# Agmon's estimate of the exponential decay of bound states

## Premises and notation

Consider a particle in $\mathbb R^d$ with the Hamiltonian

$$H=-\nabla\cdot\frac{\hbar^2}{2m(x)}\nabla+V(x). \tag{1}$$

The mass may depend on position, so that (1) covers an effective-mass model of two adjoining materials as well as a particle of constant mass. We make three assumptions.

**(A) Coefficients.** The functions $m$ and $V$ are real, Borel measurable, and continuous outside a closed set of measure zero. The mass lies between two positive constants $m_{\min}$ and $m_{\max}$. The potential is bounded below, and it is bounded on every bounded set.

**(B) Eigenfunction.** Let $Q$ be the space of functions $\chi$ for which $\chi$, $\nabla\chi$ and $|V|^{1/2}\chi$ are square integrable. The function $\psi\in Q$ is normalised and is an eigenfunction with eigenvalue $E$, in the sense that

$$\int\left[\frac{\hbar^2}{2m}\nabla\chi^*\cdot\nabla\psi+(V-E)\,\chi^*\psi\right]d^dx=0\qquad\text{for all }\chi\in Q. \tag{2}$$

This is the Schrödinger equation multiplied by $\chi^*$ and integrated by parts. At a smooth surface across which $m$ or $V$ jumps, it requires $\psi$ and the normal component of $m^{-1}\nabla\psi$ to be continuous.

**(C) Barrier at infinity.** There are constants $\delta>0$ and $R_0$ such that $V(x)-E\ge\delta$ for $|x|>R_0$.

Assumption (C) places $E$ below the essential spectrum. By Persson's theorem, the bottom of the essential spectrum is the limit, as $R\to\infty$, of the infimum of $\langle\chi,H\chi\rangle$ over normalised functions that vanish for $|x|\le R$. The kinetic energy is non-negative, so this limit is at least $E+\delta$. If $V$ tends to a constant $V_\infty$ at infinity, the limit equals $V_\infty$, because a broad trial function far from the origin has arbitrarily small kinetic energy. For such potentials (C) is equivalent to the statement that $E$ lies below the essential spectrum.

We write

$$W=V-E,\qquad W_\pm=\max(\pm W,0),\qquad n=|\psi|^2,$$

so that $W=W_+-W_-$. Integrals without a stated domain extend over all space. The classically allowed set is $\mathcal A=\{x:W(x)\le0\}$. It is bounded, by (C). It is also non-empty: with $\chi=\psi$, equation (2) says that $\int Wn$ is minus the kinetic energy, which is strictly positive for a normalised function, so $W$ is negative somewhere.

The estimates will be expressed through a local decay constant $\kappa(x)$ and an energy $M$:

$$\kappa(x)=\frac{\sqrt{2m(x)\,W_+(x)}}{\hbar},\qquad M=\int W_-\,n\,d^dx\le E-\inf V. \tag{3}$$

The inequality follows from $W_-\le E-\inf V$ and $\int n=1$. It allows $M$ to be bounded without knowledge of $\psi$.

## An identity for weighted eigenfunctions

The aim is to multiply $\psi$ by a growing factor $e^f$ and to show that the product remains square integrable. Since this integrability cannot be presupposed, we begin with bounded weights.

Let $f$ be real, bounded and Lipschitz continuous. By Rademacher's theorem it is differentiable almost everywhere, and its gradient is bounded. Multiplication by $e^f$ or $e^{2f}$ therefore maps $Q$ into itself. Put $\varphi=e^f\psi$ and choose the test function $\chi=e^{2f}\psi=e^f\varphi$. The product rule gives

$$\nabla\chi^*=e^{f}\left(\nabla\varphi^*+\varphi^*\nabla f\right),\qquad \nabla\psi=e^{-f}\left(\nabla\varphi-\varphi\nabla f\right).$$

The exponentials cancel in the scalar product:

$$\nabla\chi^*\cdot\nabla\psi=|\nabla\varphi|^2-|\nabla f|^2|\varphi|^2+\nabla f\cdot\left(\varphi^*\nabla\varphi-\varphi\nabla\varphi^*\right).$$

The last term is purely imaginary, being the difference between a quantity and its complex conjugate. Also $\chi^*\psi=|\varphi|^2$. The real part of (2) is therefore

$$\int\frac{\hbar^2}{2m}|\nabla\varphi|^2\,d^dx+\int\left(W-\frac{\hbar^2}{2m}|\nabla f|^2\right)|\varphi|^2\,d^dx=0. \tag{4}$$

No derivative of $m$ or $V$ has been taken, so (4) holds across interfaces. Its first term is non-negative. Dropping it and using $|\varphi|^2=e^{2f}n$, we obtain

$$\int\left(W-\frac{\hbar^2}{2m}|\nabla f|^2\right)e^{2f}\,n\,d^dx\le0. \tag{5}$$

In this inequality the weight lowers the potential by $\hbar^2|\nabla f|^2/2m$. In the forbidden region the bracket stays non-negative provided that $|\nabla f|\le\kappa$. The contribution of that region must then be balanced by the negative contribution of the bounded set $\mathcal A$. We therefore need a function that vanishes on $\mathcal A$ and grows with a slope limited by $\kappa$.

## The Agmon distance

Define the Agmon metric by

$$ds^2=\kappa(x)^2\,dx^2=\frac{2m\,(V-E)_+}{\hbar^2}\,dx^2,$$

and let $\rho(x)$ be the geodesic distance in this metric from the allowed set to $x$:

$$\rho(x)=\inf_{\Gamma:\ \mathcal A\to x}\ \int_\Gamma\kappa\,d\ell. \tag{6}$$

Here $d\ell$ is Euclidean arc length, and the infimum runs over piecewise smooth paths $\Gamma$ that start in $\mathcal A$ and end at $x$. The function $\rho$ is dimensionless and non-negative, and it vanishes on $\mathcal A$. We need three further properties.

**Slope.** A path ending at $x$ can be continued along the straight segment from $x$ to $y$, and a path ending at $y$ can be continued in the opposite direction. Taking infima in both cases gives

$$|\rho(y)-\rho(x)|\le|y-x|\,\sup_{[x,y]}\kappa, \tag{7}$$

where $[x,y]$ denotes the segment. Since $\kappa$ is bounded on bounded sets, $\rho$ is locally Lipschitz and hence differentiable almost everywhere. Take a point $x$ at which $\rho$ is differentiable and $\kappa$ is continuous; by (A), almost every point is of this kind. Divide (7) by $|y-x|$ and let $y$ approach $x$ along the direction of $\nabla\rho$. The result is $|\nabla\rho|\le\kappa$, or

$$\frac{\hbar^2}{2m}|\nabla\rho|^2\le W_+\qquad\text{almost everywhere}. \tag{8}$$

**Growth.** Outside the ball $|x|\le R_0$, assumption (C) gives $\kappa\ge\kappa_0=\sqrt{2m_{\min}\delta}/\hbar$. The set $\mathcal A$ lies inside that ball, so a path from $\mathcal A$ to an exterior point $x$ has Euclidean length at least $|x|-R_0$ outside it. Hence

$$\rho(x)\ge\kappa_0\left(|x|-R_0\right), \tag{9}$$

and $\rho$ tends to infinity with $|x|$.

**Spherical symmetry.** Suppose that $\kappa$ is a function of $r=|x|$ and that $\mathcal A$ is a ball of radius $r_0$ centred at the origin. A path from $\mathcal A$ to a point at radius $r>r_0$ crosses every intermediate radius, and $d\ell\ge|dr|$ along it, with equality on a radial ray. The ray is therefore a shortest path, and

$$\rho(r)=\int_{r_0}^{r}\kappa(r')\,dr'. \tag{10}$$

## The decay estimates

The distance $\rho$ is unbounded and cannot be inserted in (5) directly. For $0<\theta\le1$ and $L\ge0$ we use the truncated weight

$$f=\min(\theta\rho,\,L).$$

It is locally Lipschitz, and by (9) it equals the constant $L$ outside a bounded set. It is thus bounded and Lipschitz on all of space, as (5) requires.

Split $W$ into $W_+-W_-$ in (5) and move the negative part to the right. Wherever $W_-$ is non-zero the point belongs to $\mathcal A$, so that $\rho=0$ and $e^{2f}=1$. Consequently

$$\int\left(W_+-\frac{\hbar^2}{2m}|\nabla f|^2\right)e^{2f}\,n\,d^dx\le\int W_-\,n\,d^dx=M.$$

The right side does not depend on $\theta$ or $L$. On the left we distinguish two regions. Where $\theta\rho<L$ we have $\nabla f=\theta\nabla\rho$, and by (8) the bracket is at least $(1-\theta^2)W_+$. Where $\theta\rho\ge L$ the weight is constant, its gradient vanishes almost everywhere, and the bracket equals $W_+$. Therefore

$$(1-\theta^2)\int_{\theta\rho<L}W_+\,e^{2\theta\rho}\,n\,d^dx+e^{2L}\int_{\theta\rho\ge L}W_+\,n\,d^dx\le M. \tag{11}$$

Both terms on the left are non-negative, so each of them separately is at most $M$. Each yields a decay estimate.

### Square integrability of the weighted eigenfunction

Keep the first term of (11) and put $\theta=1-\varepsilon$ with $0<\varepsilon<1$, so that $1-\theta^2=\varepsilon(2-\varepsilon)$. As $L$ increases, the domain of integration expands to fill all space. The monotone convergence theorem gives

$$\int W_+\,e^{2(1-\varepsilon)\rho}\,n\,d^dx\le\frac{M}{\varepsilon(2-\varepsilon)}.$$

It remains to remove the factor $W_+$. For $|x|>R_0$ this factor is at least $\delta$, so the exterior contributes at most $M/[\delta\varepsilon(2-\varepsilon)]$ to $\int e^{2(1-\varepsilon)\rho}n$. On the closed ball $|x|\le R_0$ the continuous function $\rho$ has a finite maximum $\rho_0$, and the ball holds a probability of at most one, so it contributes at most $e^{2\rho_0}$. Adding the two parts proves the theorem.

**Agmon's theorem.** Under (A), (B) and (C), the function $e^{(1-\varepsilon)\rho}\psi$ is square integrable for every $0<\varepsilon<1$, and

$$\boxed{\ \int e^{2(1-\varepsilon)\rho}\,|\psi|^2\,d^dx\le e^{2\rho_0}+\frac{M}{\delta\,\varepsilon(2-\varepsilon)}\ } \tag{12}$$

The proof has made no assumption about the sign or the nodes of $\psi$. The theorem thus holds for excited and degenerate states that satisfy (C), each with the metric belonging to its own energy.

### A bound on the probability in the tail

Now keep the second term of (11), with $\theta=1$ and $L=s\ge0$:

$$\int_{\rho\ge s}W_+\,n\,d^dx\le M\,e^{-2s}.$$

Let $\Omega$ be a region on which $\rho\ge s$ and $W\ge w$ for some constant $w>0$. On $\Omega$ we have $n\le W_+n/w$, so the probability of finding the particle there obeys

$$\boxed{\ \int_\Omega|\psi|^2\,d^dx\le\frac{M}{w}\,e^{-2s}\le\frac{E-\inf V}{w}\,e^{-2s}\ } \tag{13}$$

This form carries the full exponent, with no loss of a fraction $\varepsilon$. Its last member is determined by the coefficients $m$ and $V$ and the eigenvalue $E$.

### A pointwise bound

Let $B$ be a ball of radius $b$ and volume $|B|$, centred at $x$, in which the mass is constant, $W\ge w>0$ and $\kappa\le\kappa_B$. Suppose also that $\rho(x)\ge\kappa_Bb$. Inside $B$ the Schrödinger equation reads $\nabla^2\psi=\kappa^2\psi$. By elliptic regularity $\psi$ is continuous there and has locally square-integrable second derivatives, and

$$\nabla^2|\psi|^2=2|\nabla\psi|^2+2\kappa^2|\psi|^2\ge0.$$

The density is therefore subharmonic in $B$, and by the mean-value inequality its value at the centre does not exceed its average over $B$. By (7), $\rho\ge\rho(x)-\kappa_Bb$ throughout the ball. Applying (13) with $\Omega=B$ gives

$$|\psi(x)|^2\le\frac{M\,e^{2\kappa_Bb}}{w\,|B|}\,e^{-2\rho(x)}. \tag{14}$$

## Atoms: the threshold replaces the potential

In this section we use atomic units, $\hbar=m_e=e^2/4\pi\epsilon_0=1$. The non-relativistic Hamiltonian of $N$ electrons around a fixed nucleus of charge $Z>0$ is

$$H_N=\sum_{j=1}^N\left(-\tfrac12\nabla_j^2-\frac{Z}{r_j}\right)+\sum_{i<j}\frac1{r_{ij}},$$

with $r_j=|x_j|$ and $r_{ij}=|x_i-x_j|$. For $N\ge2$ assumption (C) is not satisfied in the $3N$-dimensional configuration space: one electron can be arbitrarily far away while another is so near the nucleus that the potential is arbitrarily negative. We can nevertheless recover (5) by retaining the kinetic energy of the electrons that stay behind.

Let $\Psi$ be a normalised antisymmetric eigenfunction with energy $E$. Let $E_{N-1}$ be the bottom of the spectrum of $H_{N-1}$ on antisymmetric functions, with $E_0=0$. We assume that the ionisation energy

$$I=E_{N-1}-E$$

is positive. By the Hunziker–van Winter–Zhislin theorem, this says that $E$ lies below the essential spectrum. Let $n(x_1)$ be $|\Psi|^2$ summed over all spins and integrated over $x_2,\dots,x_N$. Then $\int n=1$, and the electron density is $Nn$.

Choose a bounded Lipschitz weight $f(x_1)$ that depends on the position of the first electron, and put $\Phi=e^{f}\Psi$. Hardy's inequality makes the Coulomb terms finite for square-integrable functions with square-integrable gradient. Since $H_N$ commutes with permutations, $\Psi$ satisfies the weak Schrödinger equation for test functions of any symmetry. The steps that led to (4) therefore apply and give

$$\langle\Phi,(H_N-E)\Phi\rangle=\tfrac12\int|\nabla f|^2e^{2f}\,n\,d^3x. \tag{15}$$

To bound the left side from below, write

$$H_N=H_{N-1}-\tfrac12\nabla_1^2-\frac Z{r_1}+\sum_{j=2}^N\frac1{r_{1j}},$$

where $H_{N-1}$ acts on electrons $2,\dots,N$. For fixed position and spin of the first electron, $\Phi$ is antisymmetric in the others, so the variational principle bounds $H_{N-1}$ below by $E_{N-1}$. The kinetic energy of the first electron and its repulsion from the others are non-negative. The left side of (15) is thus at least $\int(I-Z/r)\,e^{2f}n\,d^3x$, and

$$\int\left(I-\frac Zr-\tfrac12|\nabla f|^2\right)e^{2f}\,n\,d^3x\le0. \tag{16}$$

This is (5) with $W=I-Z/r$. The value of the potential at infinity has been replaced by $E_{N-1}$, the threshold belonging to the directions of configuration space in which one electron leaves.

The remaining ingredients of (12) and (13) are also present. The allowed set is the ball of radius $r_0=Z/I$. The function $\kappa=\sqrt{2W_+}$ is bounded and continuous, $M\le Z\int n/r$ is finite, and (C) holds with $\delta=I/2$ and $R_0=2r_0$. From (10), for $r>r_0$,

$$\rho(r)=\sqrt{2I}\int_{r_0}^r\sqrt{1-\frac{r_0}{r'}}\,dr'=\sqrt{2I}\left[\sqrt{r(r-r_0)}-r_0\operatorname{arcosh}\sqrt{\frac r{r_0}}\,\right].$$

For large $r$ the square root in the bracket is $r-r_0/2+O(1/r)$, and the inverse hyperbolic cosine is $\tfrac12\ln(4r/r_0)+O(1/r)$. Hence

$$\rho(r)=\sqrt{2I}\,r-\frac{Z}{\sqrt{2I}}\left(1+\ln\frac{4r}{r_0}\right)+O(1/r). \tag{17}$$

In particular, $(1-\varepsilon)\sqrt{2I}\,r\le(1-\varepsilon/2)\rho$ at sufficiently large $r$. Using (12) with $\varepsilon/2$ in place of $\varepsilon$, we find

$$\int e^{2(1-\varepsilon)\sqrt{2I}\,r}\,n\,d^3x<\infty\qquad(0<\varepsilon<1).$$

Likewise (13), with $w=I-Z/R$ and $s=\rho(R)$, gives for $R\ge2r_0$

$$\int_{r\ge R}n\,d^3x\le\frac{M\,e^{-2\rho(R)}}{I-Z/R}\le C\,R^{2Z/\sqrt{2I}}\,e^{-2\sqrt{2I}\,R}, \tag{18}$$

with a constant $C$ independent of $R$. In this integrated sense the density of an atom falls off at least as fast as $e^{-2\sqrt{2I}\,r}$, up to a power of $r$.

For the ground state of a one-electron ion, $I=Z^2/2$ and $n=Z^3e^{-2Zr}/\pi$. Direct integration gives the tail probability $(1+2ZR+2Z^2R^2)\,e^{-2ZR}$. The right side of (18) is $CR^2e^{-2ZR}$, so this state attains both the exponent and the power of the bound.

## Illustration: penetration from a silicon dot into SiO₂

We model a conduction electron in a silicon dot embedded in oxide by a single isotropic band. The dot is a sphere of radius $a$, with $V=0$ and $m=m_1$ for $r\le a$. The oxide fills $r>a$, with $V=U$ and $m=m_2$. We take $a$ = 2 nm and assume the round parameters $U$ = 3 eV, $m_1$ = 0.3 $m_e$ and $m_2$ = 0.5 $m_e$. All numbers below are results for this model.

**The bound.** For a state with $0<E<U$, assumptions (A) to (C) hold with $\delta=U-E$ and $R_0=a$. The allowed set is the dot, and (10) gives, in the oxide,

$$\rho=\kappa_2(r-a),\qquad\kappa_2=\frac{\sqrt{2m_2(U-E)}}{\hbar}.$$

Let $P(t)$ be the probability of finding the electron deeper than $t$ in the oxide, that is, at $r>a+t$. Inserting $s=\kappa_2t$, $w=U-E$ and $\inf V=0$ in (13) gives

$$P(t)\le\frac{E}{U-E}\,e^{-2\kappa_2t}. \tag{19}$$

Both factors on the right increase with $E$ in the range $0<E<U$. The inequality therefore remains true when $E$ is replaced by an upper bound smaller than $U$. For the ground state we seek such a bound from the variational principle. The trial function equal to $\sin(\pi r/a)/r$ in the dot and zero outside belongs to $Q$ and has the mean energy

$$\bar E=\frac{\pi^2\hbar^2}{2m_1a^2}.$$

Here $\bar E$ = 0.313 eV. This is below the bottom $U$ of the essential spectrum, so a bound ground state exists and has $E\le\bar E$. With $\bar\kappa=\sqrt{2m_2(U-\bar E)}/\hbar$, which is 5.94 nm⁻¹, we obtain

$$P(t)\le\frac{\bar E}{U-\bar E}\,e^{-2\bar\kappa t} \tag{20}$$

without solving the eigenvalue problem.

**Comparison with the solution.** With $k=\sqrt{2m_1E}/\hbar$ and a normalisation constant $c$, the spherically symmetric eigenfunctions are

$$\psi=c\,\frac{\sin kr}{r}\quad(r\le a),\qquad\psi=c\,\sin ka\;\frac{e^{-\kappa_2(r-a)}}{r}\quad(r>a).$$

Continuity of $m^{-1}\,d\psi/dr$ at $r=a$ requires

$$\frac{ka\cot ka-1}{m_1}=-\frac{\kappa_2a+1}{m_2}. \tag{21}$$

The root with $0<ka<\pi$ gives a nodeless function, which is the ground state. Apart from the common factor $4\pi|c|^2$, the dot contributes $a/2-\sin(2ka)/4k$ to the norm, and the region $r>a+t$ contributes $\sin^2(ka)\,e^{-2\kappa_2t}/2\kappa_2$. Hence

$$P(t)=P_0\,e^{-2\kappa_2t},\qquad P_0=\frac{\sin^2ka}{\kappa_2a-(\kappa_2/2k)\sin2ka+\sin^2ka}. \tag{22}$$

The exponent in (19) is thus attained. The same solution gives

$$\int_{r>a}e^{2(1-\varepsilon)\rho}\,|\psi|^2\,d^3x=2\kappa_2P_0\int_0^\infty e^{-2\varepsilon\kappa_2t}\,dt=\frac{P_0}{\varepsilon}.$$

This grows as $1/\varepsilon$, like the right side of (12), and the integral diverges at $\varepsilon=0$. The condition $\varepsilon>0$ therefore cannot be removed from the theorem.

Solving (21) numerically gives $ka$ = 2.76, $E$ = 0.241 eV and $\kappa_2$ = 6.02 nm⁻¹. The tail probability falls by a factor $e$ over a depth $1/2\kappa_2$ = 0.0831 nm. The solution and the two bounds take the following values.

| Depth $t$ (nm) | $P(t)$ from (22) | Bound (19), using $E$ | Bound (20), using $\bar E$ |
|---|---|---|---|
| 0 | 0.0103 | 0.0875 | 0.117 |
| 0.5 | 2.50 × 10⁻⁵ | 2.13 × 10⁻⁴ | 3.08 × 10⁻⁴ |
| 1 | 6.10 × 10⁻⁸ | 5.20 × 10⁻⁷ | 8.12 × 10⁻⁷ |
| 1.5 | 1.49 × 10⁻¹⁰ | 1.27 × 10⁻⁹ | 2.14 × 10⁻⁹ |

The bound (19) exceeds the probability (22) by the same factor at every depth, $E/[(U-E)P_0]$ = 8.5.

Finally, (20) guarantees that $P(t)$ is at most a prescribed small value $p$ once

$$t\ge\frac1{2\bar\kappa}\ln\frac{\bar E}{(U-\bar E)\,p}.$$

For $p$ = 1 × 10⁻⁶ this guaranteed depth is 0.982 nm, while the solution (22) reaches the same probability at a depth of 0.768 nm.

Replacing the solution (22) by the bounds (19) and (20) costs mainly a prefactor, as the logarithmic plot of the tail probability shows for the ground state with $a$ = 2 nm, $U$ = 3 eV, $m_1$ = 0.3 $m_e$ and $m_2$ = 0.5 $m_e$. The bound (19) runs parallel to the solution, a factor 8.5 above it, while (20) lies a little higher and falls slightly more slowly because $\bar\kappa<\kappa_2$. The vertical lines mark the depths at which the solution and the bound (20) reach $p$; they are 0.21 nm apart.

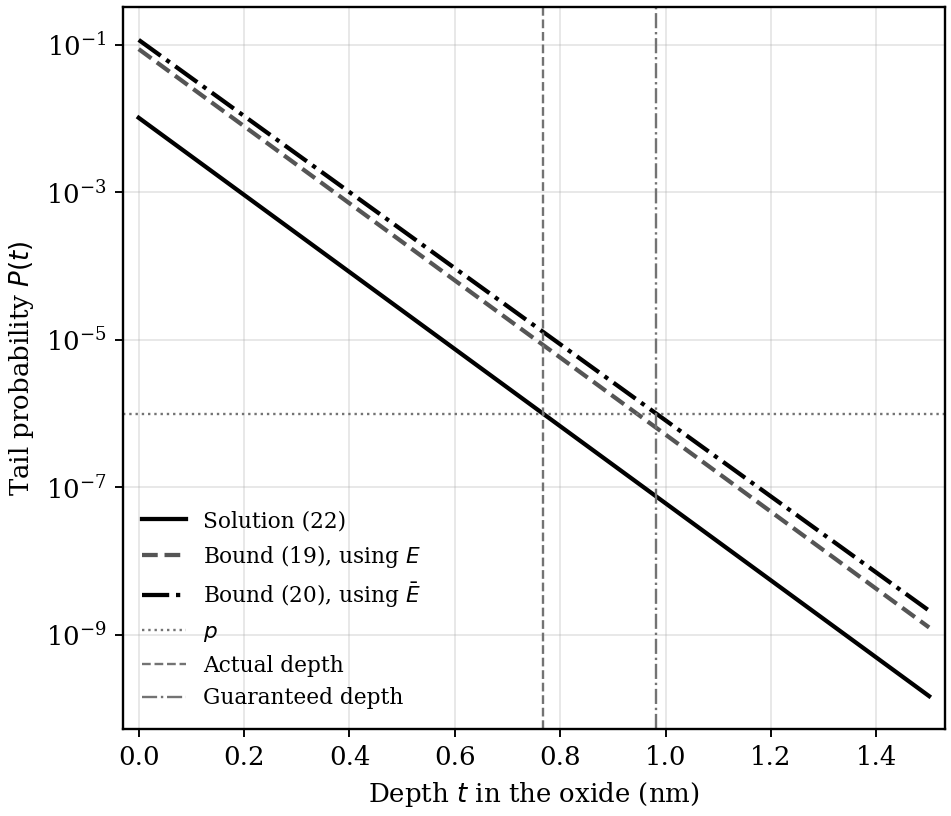

